QUESTION

Why does the Al/In ratio drift along a channel reactor?

I am modelling the growth of AlInAs from trimethylaluminium and trimethylindium in H2. The gas flows through a flat channel over a growth surface that absorbs every metal-bearing molecule reaching it. The two precursors enter with a fixed concentration ratio but have different diffusivities. How does the ratio of the incorporated metals depend on the distance x from the leading edge, and why should the faster diffuser be enriched upstream but depleted downstream?

ANSWER

For precursors A and B, far downstream,

J_A/J_B = [D_A c_A0/(D_B c_B0)] exp[−λ₁ (D_A − D_B) x/(v h²)], with λ₁ = 2.430.

Here J is the molar flux into the growth surface, D the diffusivity in H2, c₀ the inlet concentration, v the mean gas velocity and h the channel height. The number λ₁ belongs to a channel with one absorbing wall and one impermeable wall. The derivation follows.

1. Premises

(a) The channel is wide, so concentrations depend on x along the flow and on y across it. The growth surface is y = 0, and the opposite wall y = h is impermeable.

(b) The flow is steady, laminar and fully developed. Temperature and gas properties are uniform.

(c) Both precursors are dilute. Each diffuses through H2 independently by Fick's law and leaves the flow unchanged. There is no thermal diffusion and no gas-phase reaction, and each molecule carries one metal atom.

(d) Diffusion along x is omitted against convection along x.

(e) Absorption is complete: c = 0 at y = 0 for x > 0. Nothing desorbs.

(f) The concentration is uniform, c = c₀, at x = 0, where the absorbing surface begins.

2. The transport equation

A constant pressure gradient and zero velocity at both walls give a parabolic profile. Normalised to the mean velocity v, it is

u(y) = 6v (y/h)(1 − y/h).

The steady balance between convection and transverse diffusion is

u(y) ∂c/∂x = D ∂²c/∂y².

Introduce

η = y/h, ζ = D x/(v h²), w(η) = 6η(1 − η).

The balance becomes

w(η) ∂c/∂ζ = ∂²c/∂η²,

with c = 0 at η = 0, ∂c/∂η = 0 at η = 1, and c = c₀ at ζ = 0.

No diffusivity remains in this problem. Both precursors therefore share one function c/c₀ of η and ζ, but at a given x they sit at different values of ζ.

3. Expansion in modes

Insert the product Y(η) exp(−λζ). It solves the equation if

Y″ + λ w Y = 0, Y(0) = 0, Y′(1) = 0.

This is a Sturm–Liouville problem with a weight w that is positive inside the channel. Its eigenvalues λ₁ < λ₂ < … are discrete, and its eigenfunctions Yₙ are complete and orthogonal with weight w. They are positive eigenvalues: multiplying the equation by Y and integrating by parts gives

λ ∫w Y² dη = ∫(Y′)² dη > 0.

All integrals over η run from 0 to 1. Projecting the inlet condition on the modes gives

c/c₀ = Σₙ Aₙ Yₙ(η) exp(−λₙζ), Aₙ = ∫w Yₙ dη / ∫w Yₙ² dη.

The flux into the surface, counted positive towards it, is

J = D ∂c/∂y at y = 0, which equals (D/h) ∂c/∂η at η = 0.

The slope Yₙ′(0) follows from integrating the mode equation once across the channel. Since Yₙ′(1) = 0,

Yₙ′(0) = λₙ ∫w Yₙ dη.

Define the weights

Bₙ = (∫w Yₙ dη)² / ∫w Yₙ² dη.

Then AₙYₙ′(0) = λₙBₙ, and

J = (D c₀/h) Σₙ λₙ Bₙ exp(−λₙζ).

Every Bₙ is non-negative. Parseval's relation for the constant function 1 gives Σₙ Bₙ = ∫w dη = 1.

4. The first eigenvalue

Put s = 2η − 1, so that s runs from −1 at the growth surface to 1 at the opposite wall. Then Y″ with respect to η is four times the second derivative with respect to s, and w = (3/2)(1 − s²). The mode equation becomes

d²Y/ds² + κ²(1 − s²)Y = 0, κ² = 3λ/8.

Write Y = exp(−κs²/2) f. The factor f obeys

f″ − 2κs f′ + κ(κ − 1) f = 0.

With z = κs² this is Kummer's equation,

z d²f/dz² + (1/2 − z) df/dz − [(1 − κ)/4] f = 0.

Let M(a, b, z) be Kummer's function, the solution of z M″ + (b − z)M′ − aM = 0 that is regular at z = 0 with M = 1 there. The even and odd solutions for Y are then

E(s) = exp(−κs²/2) M((1 − κ)/4, 1/2, κs²),
O(s) = s exp(−κs²/2) M((3 − κ)/4, 3/2, κs²).

The combination

Y(s) = O(1)E(s) + E(1)O(s)

vanishes at s = −1. The condition of zero slope at s = 1 requires

O(1)E′(1) + E(1)O′(1) = 0.

The differential equation has no first-derivative term, so the Wronskian E O′ − E′O is constant. Its value at s = 0 is 1. Adding this relation at s = 1 to the boundary condition leaves 2E(1)O′(1) = 1.

The derivative rule M′(a, b, z) = (a/b) M(a + 1, b + 1, z) turns this into an explicit equation for κ:

exp(−κ) M((1 − κ)/4, 1/2, κ) × [(1 − κ) M((3 − κ)/4, 3/2, κ) + (κ(3 − κ)/3) M((7 − κ)/4, 5/2, κ)] = 1/2.

At κ = 0 the left side is 1. At κ = 1 it is 0.462, below 1/2. By continuity there is a root between 0 and 1, and numerically it is

κ₁ = 0.95467, hence λ₁ = 8κ₁²/3 = 2.4304.

It remains to show that this root belongs to the lowest mode. The weight satisfies w ≤ 3/2, so for any trial function

∫(Y′)² dη / ∫w Y² dη ≥ (2/3) ∫(Y′)² dη / ∫Y² dη.

With the same boundary conditions, the quotient ∫(Y′)² dη / ∫Y² dη has the eigenvalues (n − 1/2)²π². The min–max theorem therefore gives

λₙ ≥ (2/3)(n − 1/2)²π².

For n = 2 the bound is Λ = 3π²/2, which corresponds to κ = 3π/4. All modes from the second onwards thus have κ > 1, and the root found above is the first mode.

Its weight, from the integrals of Y over the channel, is B₁ = 0.8956.

5. The downstream ratio

Since λ₁ is the smallest eigenvalue, the first term of the flux series dominates as ζ grows:

J ≈ (D c₀/h) λ₁ B₁ exp[−λ₁ D x/(v h²)].

The numbers λ₁ and B₁ depend on the flow profile and the boundary conditions, which both precursors share. They cancel from the prefactor of the ratio, while the different diffusivities remain in the exponent:

J_A/J_B ≈ [D_A c_A0/(D_B c_B0)] exp[−λ₁ (D_A − D_B) x/(v h²)].

This is the stated result.

How far is far enough? Let ε be the sum of all higher terms divided by the first term. For fixed ζ, the function λ exp(−λζ) decreases with λ once λζ ≥ 1. If Λζ ≥ 1, every higher term therefore obeys

λₙBₙ exp(−λₙζ) ≤ BₙΛ exp(−Λζ).

The higher weights add up to 1 − B₁. Hence

0 ≤ ε(ζ) ≤ [(1 − B₁)/B₁] (Λ/λ₁) exp[−(Λ − λ₁)ζ].

The full flux ratio equals the one-mode ratio times (1 + ε_A)/(1 + ε_B). Take A as the faster diffuser. Then ζ_B < ζ_A, and the relative deviation from the one-mode ratio is smaller than the bound on ε evaluated at ζ_B.

6. The upstream ratio

The one-mode result must not be extended to x = 0, where all modes contribute. Close to the leading edge the depleted layer is thin compared with h, and the velocity inside it has the leading form w ≈ 6η. The equation there is

6η ∂c/∂ζ = ∂²c/∂η²,

with c = 0 at the surface and c → c₀ outside the layer.

Try c = c₀ F(ξ) with ξ = η/δ and δ = (3ζ/2)^(1/3). The derivatives are

∂c/∂ζ = −c₀ ξF′/(3ζ), ∂²c/∂η² = c₀F″/δ².

Substitution, with η = ξδ and δ³ = 3ζ/2, gives F″ + 3ξ²F′ = 0. The solution with F(0) = 0 and F(∞) = 1 is

F(ξ) = [∫₀^ξ exp(−t³) dt] / Γ(4/3),

because the integral from 0 to ∞ equals Γ(4/3). The surface slope is F′(0) = 1/Γ(4/3), so

J ≈ (D c₀/h) [2/(3ζ)]^(1/3) / Γ(4/3).

Since ζ is proportional to D, the flux at fixed x scales as D^(2/3). As x → 0,

J_A/J_B → (c_A0/c_B0)(D_A/D_B)^(2/3).

For D_A > D_B this exceeds the feed ratio: the faster diffuser is enriched upstream.

7. Why enrichment must turn into depletion

Integrate the flux series over the whole length of an infinitely long channel. Each exponential contributes v h²/(λₙD), and Σₙ Bₙ = 1, so

∫₀^∞ J dx = v h c₀.

This is the supply of that precursor per unit width, and it does not contain D. It follows that

∫₀^∞ (J_A/c_A0 − J_B/c_B0) dx = 0.

The integrand is positive near the leading edge if A diffuses faster. It must therefore become negative somewhere downstream. Diffusivity changes where each metal is deposited, while the total deposited amount is fixed by the feed.

The gas shows the same thing. The flow-weighted mean concentration is

c_m = ∫w c dη = c₀ Σₙ Bₙ exp(−λₙζ).

It falls with ζ. At every x > 0, the faster diffuser therefore has the smaller remaining fraction c_m/c₀. Far downstream J ≈ λ₁D c_m/h, so two effects compete: a larger D raises the transfer from gas to surface, but it also leaves less material in the gas. The second effect grows exponentially with x and wins.

Setting the one-mode ratio equal to the feed ratio gives the crossover position

x* = v h² ln(D_A/D_B) / [λ₁(D_A − D_B)].

8. From fluxes to the composition of AlInAs

Let A be trimethylaluminium and B trimethylindium, and let R = J_A/J_B. Assume that arsenic does not limit growth and that every absorbed metal atom occupies one group-III site. The aluminium fraction X of the group-III sites is then

X = J_A/(J_A + J_B) = R/(1 + R).

Downstream, d(ln R)/dx = −λ₁(D_A − D_B)/(v h²). Since dX/dR = 1/(1 + R)² and R/(1 + R)² = X(1 − X), the composition gradient is

dX/dx = −X(1 − X) λ₁(D_A − D_B)/(v h²).

9. Numerical illustration

Consider a model channel of height h = 1.5 cm with mean velocity v = 2.5 m/s. The inlet concentrations are equal, so c_A0/c_B0 = 1. The diffusivities in H2 at the uniform gas temperature are assumed to be 24 cm²/s for trimethylaluminium and 20 cm²/s for trimethylindium. The compositions below are results of this model.

Leading edge: the limiting flux ratio is R = 1.13, which gives X = 0.530. A layer with the feed ratio would have X = 0.500.

Crossover: x* = 10.5 cm. By the bound of section 5, the full flux ratio there differs from the feed ratio by less than 0.69 %.

At x = 12 cm: the exponent is −λ₁(D_A − D_B)x/(v h²) = −0.207. Multiplying its exponential by D_A/D_B = 1.20 gives R = 0.975, hence X = 0.494. The relative error of R from the higher modes is below 0.36 %.

At x = 20 cm: the exponent is −0.346, which gives R = 0.849 and X = 0.459.

Between these two positions the aluminium fraction falls by 0.0345. At the second position, the first mode leaves 11.3 % of the supplied trimethylaluminium in the gas, against 15.9 % of the trimethylindium. Aluminium still has the higher diffusivity there, but its stronger depletion outweighs that advantage, and the layer is poorer in aluminium than the feed.

The full flux ratio falls from near its leading-edge limit, passes the feed ratio close to x* and stays below it downstream. The one-mode ratio lies too high near the leading edge but merges with the full ratio further along the channel. Both are plotted against x for h = 1.5 cm, v = 2.5 m/s, equal inlet concentrations and the assumed diffusivities of 24 cm²/s for trimethylaluminium and 20 cm²/s for trimethylindium.

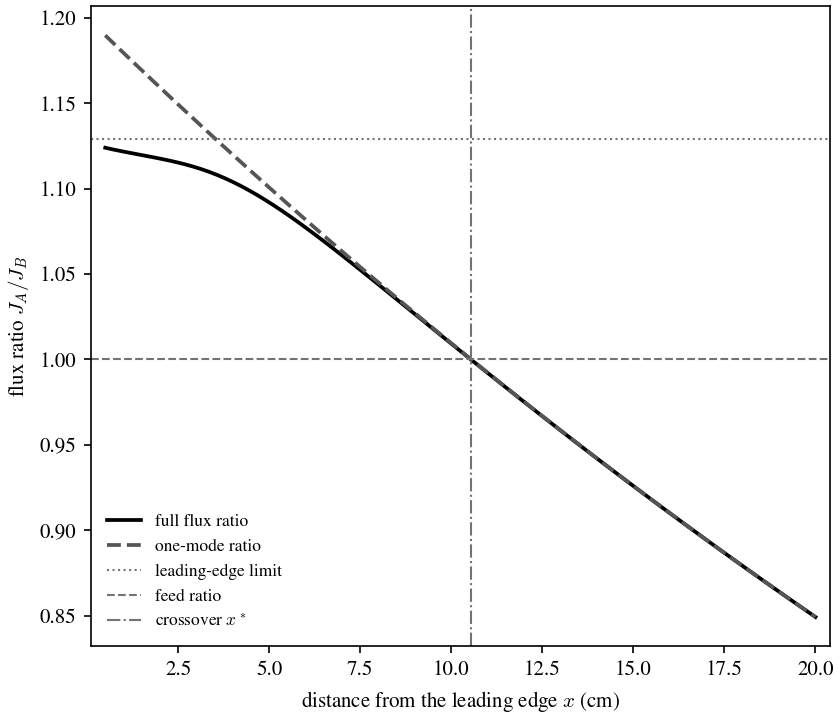

